# The highest forward barrier need not control the turnover rate

We tested whether the step with the highest forward barrier sets the rate of a three-step catalytic cycle: A adsorbs, converts to B on the surface, and B desorbs. The steady-state mean-field model uses illustrative free energies at 500 K, not those of a particular catalyst. Only the free energy of the adsorption transition state, $G_1^\ddagger$, was varied. To the right of the dotted line in Fig. 1, adsorption has the highest forward barrier of the three steps.

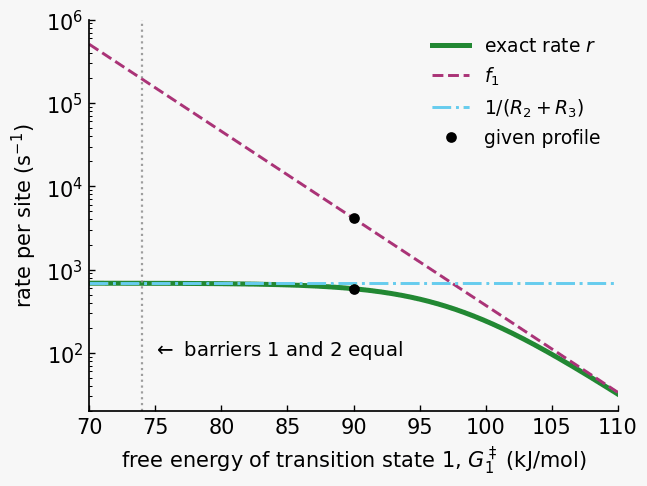

**Figure 1. Turnover rate as the adsorption transition state is shifted.** Green: exact steady-state rate per site, $r$. Magenta, dashed: forward rate constant of adsorption, $f_1$, at fixed pressure of A. Light blue, dash-dotted: limiting rate $1/(R_2+R_3)$, where $R_2$ and $R_3$ are the contributions of surface conversion and desorption to the mean time per turnover. Dotted line: equal forward barriers for steps 1 and 2. Black dots: $r$ and $f_1$ for the reference profile. Relative to the bare site, adsorbed A and B lie at 20 and 30 kJ/mol, and transition states 2 and 3 at 94 and 95 kJ/mol.

## Control changes hands far from the dotted line

Nothing happens to the green curve at the dotted line. It bends only near the crossing of the two broken lines, at about 97 kJ/mol, so for some 23 kJ/mol adsorption has the highest barrier but less than half of the control. The reason is that adsorbed A can return to the gas. Lowering $G_1^\ddagger$ speeds up adsorption and desorption of A alike; once these nearly balance, passage over the later transition states limits turnover. Because the sites are mostly bare, the heights that matter are measured from the bare site, not from the preceding intermediate. The crossing lies above both 94 and 95 kJ/mol because adsorption must match the other two contributions combined.

The distance between the curves measures this control. The mean time per turnover is $1/r = R_1+R_2+R_3$, and here $R_1\simeq 1/f_1$. The fractional response of the rate to the first transition state is therefore

$$X_1=-RT\,\frac{\partial\ln r}{\partial G_1^\ddagger}=\frac{R_1}{R_1+R_2+R_3}\simeq\frac{r}{f_1}.$$

At the reference profile, the black dots are a factor of 7 apart, so $X_1\approx1/7$: the green curve falls there with only one seventh of the dashed line's slope. At the crossing, $r$ is half of either limit and $X_1=1/2$. Only towards the right edge, where green and magenta nearly merge, does adsorption deserve the name rate-determining step. Moving from the reference profile to the left edge raises $f_1$ more than a hundredfold, but $r$ by only about 17%.